A reference surface for a Kelvin probe must keep its work function between 5.52 and 5.62 eV, in the dark at 300 K. The material is a made-up n-type semiconductor with an electron affinity of 5.16 eV. Its surface carries one acceptor-like level 0.34 eV below the conduction edge, and no other charge. The surface treatment sets the density of these states, $N_s$, but only to within a factor of 3 either way. Which target density should be ordered? The curves come from a model that balances the charge in the level against the charge in the semiconductor beneath it.

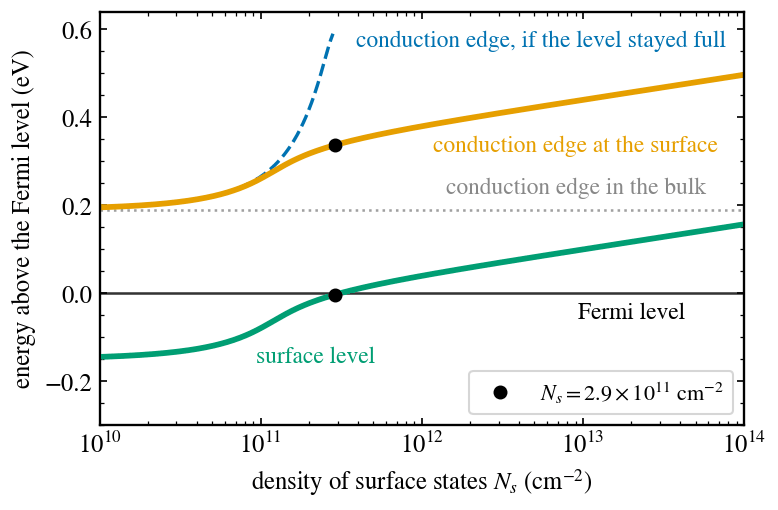

**1. Put the specification on the energy axis.** The work function is the electron affinity plus the height of the surface conduction edge above the Fermi level. Subtracting 5.16 eV turns the requirement into a window for the orange curve, from 0.36 to 0.46 eV. The dotted grey line is the same edge deep in the bulk, so the gap between orange and grey is the band bending that the surface states must supply.

**2. Try a level that stays full.** On the dashed blue curve every surface state holds an electron. The depleted layer then widens in proportion to $N_s$, and the bending grows roughly as $N_s^2$. Follow this curve through the window: it enters and leaves within a factor of 1.5 in density. The treatment can spread $N_s$ over a factor of $3\times3=9$. A level deep enough to remain full could give the right work function, but not reproducibly.

**3. Let the level empty.** The teal curve runs parallel to the orange one, 0.34 eV lower, because the level rides up with the bands. Find where it meets the Fermi level. By then orange has already parted from blue: as the level rises, it gives up electrons, and the bending grows more slowly than the number of states would suggest.

Well to the right of this crossing, the occupation falls nearly as $e^{-E/k_BT}$, where $E$ is the height of the teal curve above the Fermi level and $k_BT=0.026$ eV. If the total surface charge hardly changes, ten times as many states need one tenth of the occupation. That costs

$$\Delta E \approx k_BT\ln 10 \approx 0.06\ \text{eV per decade}.$$

The orange curve has this slope from $10^{12}$ to $10^{13}$ cm$^{-2}$. One decade further left, it climbs about twice as much.

**4. Choose the target.** Order

$$N_s = 3\times10^{12}\ \text{cm}^{-2}.$$

The treatment will then deliver between $1\times10^{12}$ and $9\times10^{12}$ cm$^{-2}$. Over that range the orange curve runs from about 0.38 to 0.44 eV, which leaves **0.02 eV of margin at each end of the window**. A target of $3\times10^{11}$ cm$^{-2}$, near the black dots, fails: its low-density batches fall on the steep part of the curve, below the window.

**5. Check the mechanism at the chosen point.** At the target, the teal curve lies about 0.07 eV above the Fermi level. The occupation is

$$f=\frac{1}{1+e^{0.07/0.026}}\approx 0.06,$$

so the level holds only about $0.06\times3\times10^{12}\approx2\times10^{11}$ electrons per cm$^2$. The stable surface is one whose states are mostly empty. They act as a reserve: a small shift in energy changes their occupation enough to absorb a large error in their number.

**6. Decide what the margin must cover.** This reserve protects against errors in density, but hardly against errors in the level's depth. With the charge nearly fixed, the level keeps almost the same height above the Fermi level, and the conduction edge sits one level depth higher. A level 0.02 eV deeper or shallower therefore moves the work function by nearly 0.02 eV and uses up the margin at one end. Before tightening the control of $N_s$, verify that the treatment reproduces the level's depth to better than 0.02 eV.

Timing: the run behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
